# The Percus–Yevick hard-sphere fluid by Baxter factorisation

## Premises

I consider a classical, uniform, isotropic fluid of hard spheres of diameter $\sigma$ at number density $n$ and temperature $T$. Lengths are in units of $\sigma$ and wavenumbers in units of $1/\sigma$. I write $\rho=n\sigma^3$, $\eta=\pi\rho/6$ and $\lambda=2\pi\rho=12\eta$, and take $0<\eta<1$.

With $g(r)$ the pair distribution function and $h=g-1$, the Ornstein–Zernike equation defines the direct correlation function $c$:

$$h(r)=c(r)+\rho\int c(|\mathbf r-\mathbf r'|)\,h(r')\,d^3r'. \tag{1}$$

I close it with

$$h(r)=-1\quad(r<1),\qquad c(r)=0\quad(r>1). \tag{2}$$

The first condition says that spheres do not overlap. The second is the Percus–Yevick approximation, which I adopt as a premise. I look for solutions in which $h$ and $c$ are bounded and piecewise continuous and $h$ is absolutely integrable over space.

## 1. Reduction to one dimension

The Fourier transform of a radial function is $\hat f(k)=(4\pi/k)\int_0^\infty rf(r)\sin kr\,dr$. I introduce two even functions on the real line,

$$C(x)=\int_{|x|}^\infty t\,c(t)\,dt,\qquad H(x)=\int_{|x|}^\infty t\,h(t)\,dt,$$

so that $C'(x)=-x\,c(|x|)$ and $H'(x)=-x\,h(|x|)$. By (2), $C$ vanishes for $|x|\ge1$. The function $H$ is integrable because $\int|H|\,dx\le2\int_0^\infty t^2|h|\,dt$. One integration by parts gives

$$A(k)\equiv1-\rho\hat c(k)=1-\lambda\int_{-\infty}^{\infty}e^{ikx}C(x)\,dx,$$

$$S(k)\equiv1+\rho\hat h(k)=1+\lambda\int_{-\infty}^{\infty}e^{ikx}H(x)\,dx,$$

where $S$ is the structure factor. The convolution theorem turns (1) into $\hat h=\hat c+\rho\hat c\hat h$, which is

$$A(k)\,S(k)=1. \tag{3}$$

Since $H$ is integrable, $S$ is bounded, so $A$ has no real zero. As $A$ is real and continuous and tends to 1 at large $|k|$, it is positive for all real $k$.

## 2. Factorisation

These properties are the conditions of the Wiener–Lévy theorem, by which $\ln A$ is the transform of an integrable function $\varphi(x)$, here real and even. I keep half of that transform and define

$$\tilde Q(k)=\exp\int_0^\infty e^{ikx}\varphi(x)\,dx,\qquad A(k)=\tilde Q(k)\,\tilde Q(-k). \tag{4}$$

Expanding the exponential produces repeated convolutions of a function that vanishes for $x<0$, and each of them vanishes there too. The same holds for the reciprocal. There are therefore real integrable functions $Q$ and $M$ with

$$\tilde Q(k)=1-\lambda\int_0^\infty e^{ikr}Q(r)\,dr,\qquad \frac1{\tilde Q(k)}=1+\int_0^\infty e^{ikt}M(t)\,dt.$$

To find the range of $Q$, I write (4) as $\tilde Q(k)=A(k)/\tilde Q(-k)$ and invert the transform for $r>0$:

$$Q(r)=C(r)+\int_0^\infty M(t)\,C(r+t)\,dt.$$

Thus $Q$ inherits continuity and a bounded, piecewise continuous derivative from $C$, and **$Q(r)=0$ for $r\ge1$**.

## 3. Baxter's two equations

Inverting the product $A(k)=\tilde Q(k)\tilde Q(-k)$ for $0<r<1$ gives

$$C(r)=Q(r)-\lambda\int_0^{1-r}Q(r+t)\,Q(t)\,dt.$$

I differentiate with respect to $r$. The term from the upper limit contains $Q(1)=0$ and drops out, leaving

$$r\,c(r)=-Q'(r)+\lambda\int_0^{1-r}Q'(r+t)\,Q(t)\,dt. \tag{5}$$

Next, (3) and (4) give $S(k)\tilde Q(k)=1/\tilde Q(-k)$. The inverse transform of the right side vanishes for $r>0$, so there

$$H(r)=Q(r)+\lambda\int_0^1Q(t)\,H(r-t)\,dt. \tag{6}$$

Differentiation yields

$$r\,h(r)=-Q'(r)+\lambda\int_0^1(r-t)\,h(|r-t|)\,Q(t)\,dt,\qquad r>0. \tag{7}$$

## 4. Solving for Q

For $0<r<1$ and $0<t<1$ I have $|r-t|<1$, so every $h$ in (7) equals $-1$. The equation becomes

$$Q'(r)=ar+b,\qquad a=1-\lambda\int_0^1Q\,dt,\qquad b=\lambda\int_0^1tQ\,dt. \tag{8}$$

With $Q(1)=0$ this integrates to

$$\boxed{Q(r)=\frac a2(r^2-1)+b(r-1),\qquad 0\le r\le1.} \tag{9}$$

Its moments are $\int_0^1Q\,dt=-a/3-b/2$ and $\int_0^1tQ\,dt=-a/8-b/6$. Inserting them in (8) with $\lambda=12\eta$, I obtain

$$(1-4\eta)\,a-6\eta\,b=1,\qquad \tfrac32\eta\,a+(1+2\eta)\,b=0.$$

The determinant is $(1-4\eta)(1+2\eta)+9\eta^2=(1-\eta)^2$, which is nonzero. Hence

$$\boxed{a=\frac{1+2\eta}{(1-\eta)^2},\qquad b=-\frac{3\eta}{2(1-\eta)^2}.} \tag{10}$$

I abbreviate two boundary values,

$$q_0=Q(0)=-\frac a2-b=-\frac1{2(1-\eta)},\qquad w=Q'(1^-)=a+b=\frac{1+\eta/2}{(1-\eta)^2}.$$

Substitution shows that they satisfy

$$b+\tfrac12\lambda q_0^2=0,\qquad b^2-2aq_0=w^2. \tag{11}$$

## 5. The direct correlation function

Because $Q'(r+t)=ar+Q'(t)$, the integral in (5) splits into

$$ar\int_0^{1-r}Q\,dt+\tfrac12\left[Q(1-r)^2-q_0^2\right].$$

Expanding (9) about the edge of the core gives $Q(1-r)=-wr+ar^2/2$. Together with the definition of $a$ in (8), this gives

$$\int_0^{1-r}Q\,dt=\frac{1-a}{\lambda}+\frac{wr^2}2-\frac{ar^3}6.$$

On inserting both in (5), the terms $\pm\lambda awr^3/2$ cancel, and the quartic terms combine as $\lambda a^2r^4(1/8-1/6)$:

$$r\,c(r)=-\left(b+\tfrac12\lambda q_0^2\right)-a^2r+\frac\lambda2w^2r^2-\frac\lambda{24}a^2r^4.$$

The constant vanishes by (11). Dividing by $r$, I reach the Wertheim–Thiele result

$$\boxed{c(r)=-a^2+6\eta\,(a+b)^2\,r-\frac\eta2\,a^2r^3,\qquad r<1.} \tag{12}$$

## 6. Existence of the solution

So far I have shown that any solution of the stated class has the form (12). For the converse I start from (9) and (10) and first locate the zeros of $\tilde Q$. Three integrations by parts give

$$ik^3\tilde Q(k)=U(k)+e^{ik}V(k), \tag{13}$$

$$U=\lambda(q_0k^2-a)+ik(k^2+\lambda b),\qquad V=\lambda(a-ikw).$$

For real $k$, using (11) in the last step,

$$|U|^2-|V|^2=k^6+\lambda(\lambda q_0^2+2b)\,k^4+\lambda^2(b^2-2aq_0-w^2)\,k^2=k^6.$$

So $|U|>|V|$ for real $k\ne0$, and (13) cannot vanish there. At the origin, (8) gives $\tilde Q(0)=a>0$. Thus $\tilde Q$ has no real zero for $0\le\eta<1$.

By (13), $\tilde Q\to1$ as $|k|\to\infty$ in the half-plane $\operatorname{Im}k\ge-1$, uniformly on any interval $0\le\eta\le\eta_0<1$. Zeros can therefore enter the upper half-plane neither across the real axis nor from infinity. By the argument principle their number keeps its value at $\eta=0$, where $\tilde Q=1$ has none. Since $\tilde Q$ is entire, its zeros are isolated, and it is free of them in $\operatorname{Im}k\ge-\epsilon$ for some $\epsilon>0$.

Now I set $h=-1$ in the core and continue it to $r>1$ by (7), which there is a Volterra equation for $rh$ with kernel $\lambda Q$. The absence of zeros is the condition of the Paley–Wiener theorem for such equations, so $rh$ decays exponentially and $h$ is absolutely integrable.

Integrating (7) from $r$ to infinity returns (6), and integrating (5) from $r$ to 1 returns the product in (4). Equation (6) says that $S\tilde Q-1$ is the transform of a function vanishing for $x>0$. Multiplying $S\tilde Q$ by $\tilde Q(-k)$ shows that $SA-1$ has the same property. But $SA-1$ is even in $k$, so that function vanishes for $x<0$ as well, and (3) holds. Equations (1) and (2) therefore have a unique solution in the stated class for each $0<\eta<1$, with structure factor

$$S(k)=\frac1{|\tilde Q(k)|^2}=\frac{k^6}{|U+e^{ik}V|^2}. \tag{14}$$

## 7. Two equations of state

I define $Z=p/(nk_BT)$, with $p$ the pressure, and denote the isothermal compressibility by $\kappa_T$.

**Compressibility route.** For a uniform fluid the compressibility theorem states $S(0)=nk_BT\kappa_T$. With $\tilde Q(0)=a$,

$$\frac1{k_BT}\left(\frac{\partial p}{\partial n}\right)_T=\frac1{S(0)}=a^2=\frac{(1+2\eta)^2}{(1-\eta)^4}. \tag{15}$$

I integrate at fixed $T$ and $\sigma$ from $p=0$ at zero density. The function $\eta(1+\eta+\eta^2)/(1-\eta)^3$ vanishes at $\eta=0$ and has derivative $a^2$, so

$$\boxed{Z_c=\frac1\eta\int_0^\eta a(\eta')^2\,d\eta'=\frac{1+\eta+\eta^2}{(1-\eta)^3}.} \tag{16}$$

**Virial route.** For hard spheres the virial theorem reads $Z=1+4\eta\,g(1^+)$. The integral in (7) is continuous at $r=1$, while $Q'$ drops from $w$ to zero. Hence $h$ jumps upward by $w$, and since $g(1^-)=0$,

$$g(1^+)=w=\frac{1+\eta/2}{(1-\eta)^2}. \tag{17}$$

As a check, (1) makes $h-c$ continuous, which requires $c(1^-)=-w$, and (12) gives this value. The virial pressure follows as

$$\boxed{Z_v=1+4\eta w=\frac{1+2\eta+3\eta^2}{(1-\eta)^2}.} \tag{18}$$

Subtracting (18) from (16), I find

$$Z_c-Z_v=\frac{3\eta^3}{(1-\eta)^3}. \tag{19}$$

The two routes agree through order $\eta^2$, and the closure (2) gives $Z_c>Z_v$ at every positive density.

## 8. Illustration: a model of expanded liquid rubidium

I use hard spheres as a model of a liquid metal such as rubidium expanded along its coexistence curve. By (15) the model's pressure rises monotonically with density, so it has no liquid–vapour loop and the path must be supplied as an input. I take an assumed, constant diameter of 0.44 nm and four assumed pairs $(T,n)$ to stand for the liquid branch. All results below are the model's, not those of real rubidium.

I evaluate (14)–(18) at each state. The entry $S_m$ is the maximum of (14) in $4\le k\le8$, reached at $k=k_m$.

| Quantity | State 1 | State 2 | State 3 | State 4 |
|---|---|---|---|---|
| $T$ in K (assumed) | 350 | 900 | 1400 | 1800 |
| $n$ in nm⁻³ (assumed) | 10 | 8.5 | 7 | 5.5 |
| $\eta$ | 0.446 | 0.379 | 0.312 | 0.245 |
| $g(1^+)$ | 3.99 | 3.09 | 2.44 | 1.97 |
| $S(0)$ | 0.0263 | 0.0481 | 0.0848 | 0.146 |
| $\kappa_T$ in GPa⁻¹ | 0.544 | 0.455 | 0.627 | 1.07 |
| $S_m$ | 2.47 | 1.90 | 1.56 | 1.35 |
| $k_m/\sigma$ in nm⁻¹ | 15.5 | 14.9 | 14.5 | 14.1 |
| $Z_c$ | 9.68 | 6.36 | 4.33 | 3.04 |
| $Z_v$ | 8.11 | 5.68 | 4.05 | 2.93 |

From state 1 to state 4 the contact value falls, and the peak of the structure factor becomes lower and moves to smaller wavenumber. The value $S(0)$ grows by a factor of 5.55 while $nk_BT$ grows by a factor of 2.83, so the compressibility grows by their ratio, 1.96. By (16) and (19) the relative gap between the two pressures is $(Z_c-Z_v)/Z_c=3\eta^3/(1+\eta+\eta^2)$, and the expansion reduces it from 16% to 3.4%.

The plot below shows the structure factor (14) of the four states at the fixed diameter of 0.44 nm. As $\eta$ falls from 0.446 to 0.245, the main peak drops from 2.47 to 1.35, broadens and moves from 15.5 to 14.1 nm⁻¹. The later oscillations about the ideal-gas value $S=1$ weaken, while $S$ at small wavenumber rises.

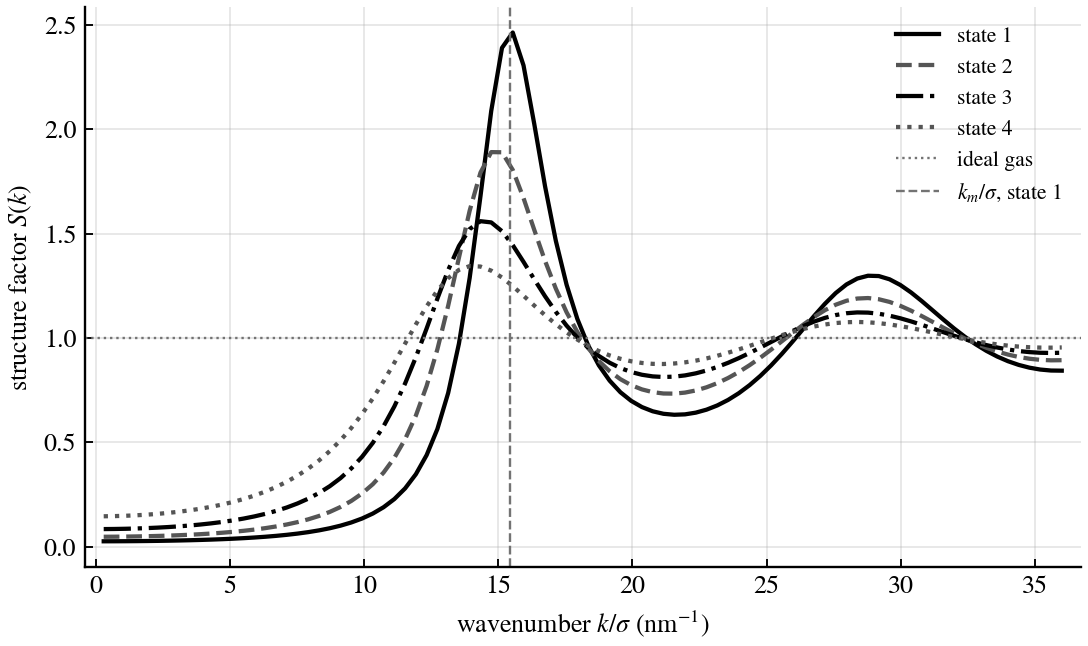

